# Which terms of the Rayleigh expansion matter, and why is the impact parameter $(l+\tfrac12)/k$?

## Question

I am splitting a plane wave into partial waves,

$$e^{ikr\cos\theta}=\sum_{l=0}^{\infty}(2l+1)\,i^l\,j_l(kr)\,P_l(\cos\theta),\tag{1}$$

with spherical Bessel functions $j_l$ and Legendre polynomials $P_l$. At large distance I use $j_l(kr)\to\sin(kr-l\pi/2)/(kr)$. In that form every $j_l$ has the same amplitude, so why may I drop the terms with $l\gg kr$? How large must $kr$ be for the sine form, and where does $b=(l+\tfrac12)/k$ come from? I would like numbers for an H atom approaching H₂ at 300 K.

## Answer

The sine form is a limit at fixed $l$ and needs $kr\gg l(l+1)/2$, so it does not apply to the terms with $l\gg kr$. Those terms are bounded by a power law. Between the two regimes lies a turning point at $kr=l+\tfrac12$, which defines the impact parameter.

### One dimensionless variable

Treat H and H₂ as structureless particles in nonrelativistic relative motion, with reduced mass $\mu$, energy $E$ and wave number $k=\sqrt{2\mu E}/\hbar$. The incident wave is free, $r$ is the separation, and $\theta$ is measured from the direction of incidence. The quantities $\mu$, $E$, $\hbar$ and $r$ form one independent dimensionless group, $x=kr$. Small mass, low energy and short distance are therefore the same limit.

Put $u=\cos\theta$. Rodrigues' formula and $l$ integrations by parts give

$$\frac12\int_{-1}^{1}e^{ixu}P_l(u)\,du=\frac{i^l x^l}{2^{l+1}\,l!}\int_{-1}^{1}(1-u^2)^l\cos(xu)\,du=i^l j_l(x),\tag{2}$$

where the last step is Poisson's integral for $j_l$. Since $\int_{-1}^1P_lP_{l'}\,du=2\delta_{ll'}/(2l+1)$, this proves (1).

The plane wave has unit modulus, so Parseval's theorem gives

$$\sum_{l=0}^\infty w_l=1,\qquad w_l=(2l+1)\,j_l(x)^2 .$$

Thus $w_l$ is the weight of wave $l$ on the sphere of radius $r$. Cutting (1) off after $l=L$ leaves a mean-square error $\varepsilon_L=\sum_{l>L}w_l$ on that sphere.

### Small $x$, or large $l$

In (2), the factor $(1-u^2)^l$ has the integral $2^{l+1}l!/(2l+1)!!$, and the mean of $u^2$ under it is $1/(2l+3)$. Expanding the cosine gives

$$j_l(x)=\frac{x^l}{(2l+1)!!}\left[1-\frac{x^2}{4l+6}+O(x^4)\right].$$

The correction is small for $x\ll\sqrt{4l+6}$. To order $x^2$ the weights are $w_0=1-x^2/3$ and $w_1=x^2/3$, so the wave becomes a pure s wave as $x\to0$.

Using $|\cos(xu)|\le1$ instead gives a bound for every $x>0$:

$$|j_l(x)|\le\frac{x^l}{(2l+1)!!}.\tag{3}$$

The resulting bounds on $w_{l+1}$ and $w_l$ have the ratio $x^2/[(2l+1)(2l+3)]$, which decreases with $l$. For $x^2<(2L+3)(2L+5)$, comparison with a geometric series yields

$$\varepsilon_L\le\frac{(2L+3)\,x^{2L+2}}{[(2L+3)!!]^2}\left[1-\frac{x^2}{(2L+3)(2L+5)}\right]^{-1}.\tag{4}$$

At fixed $x$ this falls faster than any exponential in $L$, which justifies dropping the terms with $l\gg kr$.

The suppression carries over to the first Born phase shifts. For a central potential with $|V|\le V_0$ that vanishes beyond $r=a$, (3) gives

$$|\delta_l^{\rm Born}|=\frac{2\mu k}{\hbar^2}\left|\int_0^aV j_l(kr)^2r^2\,dr\right|\le\frac{V_0}{E}\,\frac{(ka)^{2l+3}}{(2l+3)\,[(2l+1)!!]^2}.$$

### Large $x$ at fixed $l$

Integrate the left side of (2) by parts, now differentiating $P_l$. With $P_l(\pm1)=(\pm1)^l$ and $P_l'(\pm1)=(\pm1)^{l+1}l(l+1)/2$, the boundary terms give

$$j_l(x)=\frac1x\left[\sin\left(x-\frac{l\pi}{2}\right)+\frac{l(l+1)}{2x}\cos\left(x-\frac{l\pi}{2}\right)+O(x^{-2})\right].\tag{5}$$

To this order the correction is a phase advance of $l(l+1)/(2x)$. The sine form therefore requires $x\gg l(l+1)/2$. For $l=0$ there is no correction, and $j_0=\sin x/x$.

### The turning point and the impact parameter

Set $\nu=l+\tfrac12$, $\sigma=\ln(x/\nu)$ and $y=\sqrt{x}\,j_l(x)$. The spherical Bessel equation becomes

$$\frac{d^2y}{d\sigma^2}+(x^2-\nu^2)\,y=0 .$$

The solution grows without oscillating for $x<\nu$ and oscillates for $x>\nu$. A free classical particle turns at a separation equal to its impact parameter, so matching the turning points gives

$$b_l=\frac{l+\frac12}{k}.$$

For $x\gg1$ the second moment of the weights is consistent with this identification. The Legendre equation gives

$$\sum_l l(l+1)\,w_l=\frac12\int_{-1}^1(1-u^2)\left|\partial_ue^{ixu}\right|^2du=\frac23x^2 .$$

Since $\nu^2=l(l+1)+\tfrac14$,

$$\sum_l b_l^2\,w_l=\frac23r^2\left(1+\frac{3}{8x^2}\right).\tag{6}$$

A straight trajectory through the point $(r,\theta)$ has $b=r\sin\theta$, and the average of $b^2$ over the sphere is $2r^2/3$. Equation (6) reproduces this classical value with a relative correction $3/(8x^2)$.

### The width of the edge

Let $x$ and $\nu$ both be large and close together. Then $x^2-\nu^2\approx2\nu^2\sigma$, and the equation for $y$ becomes Airy's equation, $d^2y/dz^2=zy$. To leading order its variable is

$$z=\frac{\nu-x}{\Delta},\qquad \Delta=\left(\frac x2\right)^{1/3}.$$

The solution that decays on the side $\nu>x$ is $\mathrm{Ai}(z)$. The transition asymptotics of Bessel functions, valid for $x\to\infty$ at fixed $z$, supply the normalisation:

$$j_l(x)\simeq\sqrt{\frac{\pi}{2x}}\;\frac{\mathrm{Ai}(z)}{\Delta}.$$

Hence $w_l\simeq\pi\,\mathrm{Ai}(z)^2/\Delta^2$. Replace the sum over $l>L$ by an integral starting at $\nu=L+1$, and use the fact that $\mathrm{Ai}'^2-z\,\mathrm{Ai}^2$ has the derivative $-\mathrm{Ai}^2$:

$$\varepsilon_L\simeq\frac{\pi}{\Delta}\left[\mathrm{Ai}'(z_L)^2-z_L\,\mathrm{Ai}(z_L)^2\right],\qquad z_L=\frac{L+1-x}{\Delta}.\tag{7}$$

The edge spans of order $\Delta$ partial waves, and the weight with $b_l>r$ falls as $x^{-1/3}$. The relative width is $\Delta/x=(2x^2)^{-1/3}$, so the classical cutoff $b\le r$ becomes sharp as $x\to\infty$.

### Numbers for H + H₂

Masses of 1.008 amu and 2.016 amu give $\mu=$ 0.672 amu. At 300 K, take $E=k_BT=$ 25.9 meV, so that $k=$ 28.8 nm⁻¹. Successive impact parameters are then 0.0347 nm apart.

Assume a model interaction radius $a=$ 0.3 nm; every result containing $a$ belongs to this model. On the sphere $r=a$, the variable $x$ takes the value $x_T=$ 8.65. The condition $b_l\le a$ admits 9 waves, up to $l=$ 8. The edge has $\Delta=$ 1.63, or a width of 0.0565 nm in impact parameter. The correction in (6) is 0.501 %.

The order $l$ runs along the horizontal axis of the figure, which shows the weights $w_l$ at fixed $x=x_T=$ 8.65, with the approximations drawn for continuous $l$. Beyond the turning point $b_l=a$ the exact weights fall steeply, following the Airy limit near the edge and staying below the bound from (3). The envelope $(2l+1)/x^2$ of the sine form keeps rising and misses this cutoff entirely.

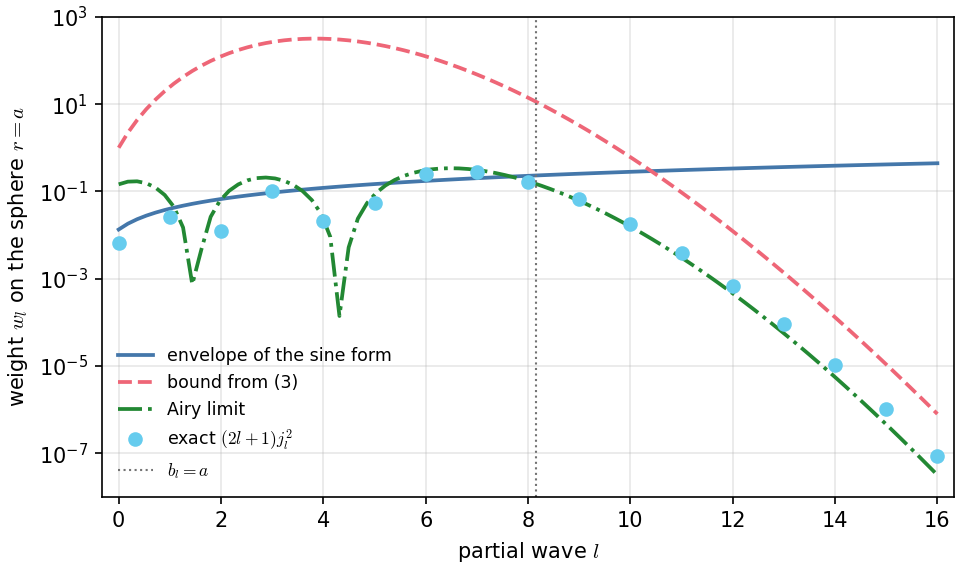

| Cutoff $L$ | $\varepsilon_L$, summed | Airy limit (7) | Bound (4) |
|---|---|---|---|
| 8 | 0.0882 | 0.0846 | 4.00 |
| 10 | 0.00467 | 0.00401 | 0.109 |
| 12 | 1.03 × 10⁻⁴ | 7.48 × 10⁻⁵ | 0.00151 |
| 14 | 1.13 × 10⁻⁶ | 6.34 × 10⁻⁷ | 1.17 × 10⁻⁵ |

For $l\ge5$ the three crossovers of a single wave occur in the order below, and for large $l$ they scale as $l^{1/2}$, $l$ and $l^2$.

| Crossover | Value of $x$ | Separation for $l=8$ |
|---|---|---|
| End of the power law | $\sqrt{4l+6}$ | 0.214 nm |
| Turning point | $l+\frac12$ | 0.295 nm |
| Onset of the sine form | $l(l+1)/2$ | 1.25 nm |

The $l=8$ wave thus turns inside the model radius but has not reached its sine form there. Its phase correction in (5) falls to $1/10$ radian at 12.5 nm.

### Scaling with temperature

Mass, radius and temperature combine as

$$x_T=\sqrt{T/T_*},\qquad T_*=\frac{\hbar^2}{2\mu a^2k_B},$$

with $T_*=$ 4.01 K for the model. For $T\gg T_*$ the number of waves with $b_l\le a$ grows as $a\sqrt{\mu T}$.

For a Maxwell distribution of relative momenta, counted per pair, $x=ka$ has the probability density $4x^2e^{-x^2/x_T^2}/(\sqrt\pi\,x_T^3)$. Averaging $w_0=\sin^2x/x^2$ leaves a Gaussian integral:

$$\langle w_0\rangle=\frac{T_*}{T}\left(1-e^{-T/T_*}\right).$$

For $T\ll T_*$ this is $1-T/(2T_*)$ to first order. For $T\gg T_*$ it approaches $T_*/T$, with a relative correction $-e^{-T/T_*}$. In the model, the s wave carries half the weight on the sphere $r=a$ at 6.39 K, and 1.34 % of it at 300 K.